# Margin comments on the isothermal channel: strip above a heat sink

**The result being annotated.** A strip of length $L$ and width $W$ lies on a dielectric of thickness $h$ and conductivity $k_d$. The top surface is insulated and the bottom is held at the sink temperature, taken as zero. With $W\gg h$ the heat flow is two-dimensional. If the strip is isothermal,

$$R_0=\frac{K(p')}{2k_dW\,K(p)},\qquad p=\tanh\frac{\pi L}{4h},\quad p'=\sqrt{1-p^2},$$

where $K(p)=\int_0^{\pi/2}d\theta/\sqrt{1-p^2\sin^2\theta}$ takes the modulus as its argument. For $L\ll h$ this becomes $R_0=\ln(16h/\pi L)/(\pi k_dW)$.

The assumption examined here is the word *isothermal*.

**Beside "map the dielectric to a rectangle".** Let $x$ run along the channel from its centre and $y$ downward, with $z=x+iy$. The function $\zeta=\tanh(\pi z/2h)$ takes the layer to a half-plane. The strip becomes $|\zeta|<p$, the insulated surface $p<|\zeta|<1$, and the sink $|\zeta|>1$. Setting $\zeta=p\,\mathrm{sn}(w,p)$ then gives a rectangle of half-width $K(p)$ and height $K(p')$, with the strip and the sink on opposite sides.

This is where the assumption enters. A constant temperature on the strip side makes the temperature linear across the rectangle, and the resistance is height over width, divided by $k_dW$. If the temperature varies along that side, the field is no longer linear and the ratio need no longer give $R$.

**Beside "the strip is isothermal".** The assumption also fixes the heat flux. Write $P'$ for the total power per unit width. The uniform flux in the rectangle, mapped back for $L\ll h$, is

$$q_0(x)=\frac{P'}{\pi\sqrt{L^2/4-x^2}} .$$

The Joule heat need not be generated in this pattern. Take uniform generation $g=P'/L$. The film must then carry heat sideways from where it is generated to where $q_0$ removes it, and a film of finite conductivity needs a temperature gradient to do so.

Let the film have thickness $t$ and conductivity $k_f$, with no temperature drop across $t$ or at the interface, and no heat leaving through its ends or top. The heat carried along it per unit width is

$$F(x)=\int_{-L/2}^{x}(g-q)\,dx',\qquad F=-k_ft\,\frac{dT}{dx}.$$

Define $R$ as the mean channel temperature divided by the total power. For uniform generation this is also the power-weighted mean.

**Beside "the temperature follows from the flux".** A line source $P'$ on the surface excites the modes $\cos(n\pi y/2h)$ with odd $n$. Flux balance at the source gives the surface temperature

$$T(x)=\frac{2P'}{\pi k_d}\sum_{n\ \mathrm{odd}}\frac{e^{-n\pi|x|/2h}}{n}=\frac{P'}{\pi k_d}\ln\coth\frac{\pi|x|}{4h}.$$

Call the last logarithm $G(x)$. For $L\ll h$ it is $\ln(4h/\pi|x|)$ to leading order.

**Beside "hence $R$": the missing variational step.** Use the reduced resistance $\rho=\pi k_dWR$ and the ratio $\kappa=k_dL/(k_ft)$. Among all fluxes $q$ with total $P'$, consider

$$\rho[q]=\frac{1}{P'^2}\left[\iint q(x)\,G(x-x')\,q(x')\,dx\,dx'+\frac{\pi\kappa}{L}\int F^2dx\right].$$

A variation $\delta q$ of zero total changes $F$ by $\delta F$, with $\delta F'=-\delta q$ and $\delta F=0$ at both ends. Integrating by parts, stationarity requires $dT/dx=-F/(k_ft)$ for the dielectric surface temperature $T$, which is the film equation. Both terms are non-negative quadratic forms, the first because each exponential in $G$ has a positive Fourier transform. The stationary point is therefore a minimum. There, $\int F^2dx/(k_ft)=\int(g-q)T\,dx$, so the two terms add up to $\int gT\,dx$, and the minimum value is the required $\rho$.

**Beside "small corrections are neglected": the first one.** At $\kappa=0$ the minimiser is $q_0$. For small $\kappa$ the flux shifts by order $\kappa$, which changes the minimum at order $\kappa^2$. The first correction is thus the film term evaluated with $q_0$:

$$\frac{F_0}{P'}=\frac{x}{L}-\frac1\pi\arcsin\frac{2x}{L},$$

$$\delta\rho_1=\frac{\pi\kappa}{L}\int_{-L/2}^{L/2}\left(\frac{F_0}{P'}\right)^2dx=\pi\left(\frac5{24}-\frac2{\pi^2}\right)\kappa .$$

In ordinary units,

$$\boxed{R\simeq R_0+\left(\frac5{24}-\frac2{\pi^2}\right)\frac{L}{k_ftW}}$$

for $L\ll h\ll W$ and small $\kappa$. The bracket equals 0.00569. The dielectric conductivity has cancelled from the correction, which is a resistance of the film alone.

**Beside "the correction grows with $\kappa$": it has a ceiling.** Insert $q=g$ in the functional. Then $F=0$, and since the mean of $-\ln|x-x'|$ over the strip is $3/2-\ln L$,

$$\rho[g]=\ln\frac{4h}{\pi L}+\frac32,\qquad D=\rho[g]-\rho_0=\frac32-2\ln2 .$$

Any trial flux gives an upper bound, so the true increase $\delta\rho$ exceeds neither $\delta\rho_1$ nor $D$. A mixture does better. With $q=(1-s)q_0+sg$ the cross term vanishes, because $q_0$ produces a constant temperature and $g-q_0$ has zero total. The increase is $s^2D+(1-s)^2\delta\rho_1$, and minimising over $s$ gives

$$\delta\rho\le\frac{D\,\delta\rho_1}{D+\delta\rho_1}.$$

The first correction reaches the ceiling $D$ at $\kappa=$ 6.36.

**Beside "for a typical device": the numbers.** Consider a model InGaZnO channel with $L=$ 100 nm above $h=$ 1000 nm of interlayer dielectric. Assumed parameters are $k_d=$ 1.4 W/(m K), $k_f=$ 1.4 W/(m K) and $t=$ 10 nm. They give $\kappa=$ 10 and $\rho_0=$ 3.93.

This $\kappa$ is not small, so the minimum itself is also needed. Put $x=(L/2)\cos\varphi$ and expand the flux per unit angle as $(P'/\pi)\left(1+\sum_{n\ge1} a_n\cos2n\varphi\right)$. Uniform generation has the coefficients $g_n=-2/(4n^2-1)$. For $L\ll h$ the dielectric term adds $a^{T}Aa$, with $A$ diagonal and $A_{nn}=1/(4n)$. The film term is $(g-a)^{T}M(g-a)$, with

$$M_{nm}=\frac{\kappa}{8\pi nm}\left[\frac1{1-4(n-m)^2}-\frac1{1-4(n+m)^2}\right].$$

Minimising over $a$ gives $\delta\rho=g^{T}A(A+M)^{-1}Mg$, evaluated here with 12 modes. The last column is the added mean temperature at a load of 100 W/m, for which the isothermal formula gives a rise of 89.4 K.

| Estimate of the increase | $\delta\rho$ | Share of $\rho_0$ (%) | Added rise (K) |
|---|---:|---:|---:|
| First correction | 0.179 | 4.55 | 4.06 |
| Ceiling $D$ | 0.114 | 2.89 | 2.59 |
| Bound from the mixture | 0.0695 | 1.77 | 1.58 |
| Minimum, 12 modes | 0.0670 | 1.70 | 1.52 |

The first correction lies above the ceiling, so in this model it overstates the effect. The last row gives its size: dropping the isothermal assumption raises the resistance by 1.7 %.

The minimum follows the first correction at small $\kappa$, then bends away from it and approaches the ceiling $D$. The plot shows $\delta\rho$ against $\kappa$ in the limit $L\ll h$, with the minimum evaluated using 12 modes. At the model channel's $\kappa=$ 10, marked by the vertical line, the first correction has already crossed the ceiling, while the minimum is still well below it.

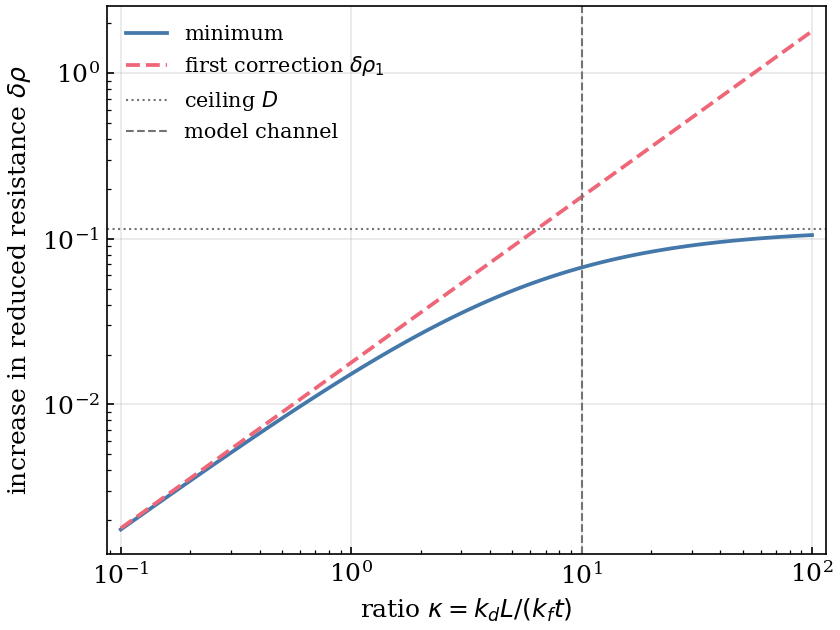

**Beside "$L\ll h$".** The ceiling can be checked without the narrow-strip limit by using the full $G$ for uniform flux and the elliptic integrals for $\rho_0$. The difference is then 0.1135, against 0.1137 from $3/2-2\ln2$.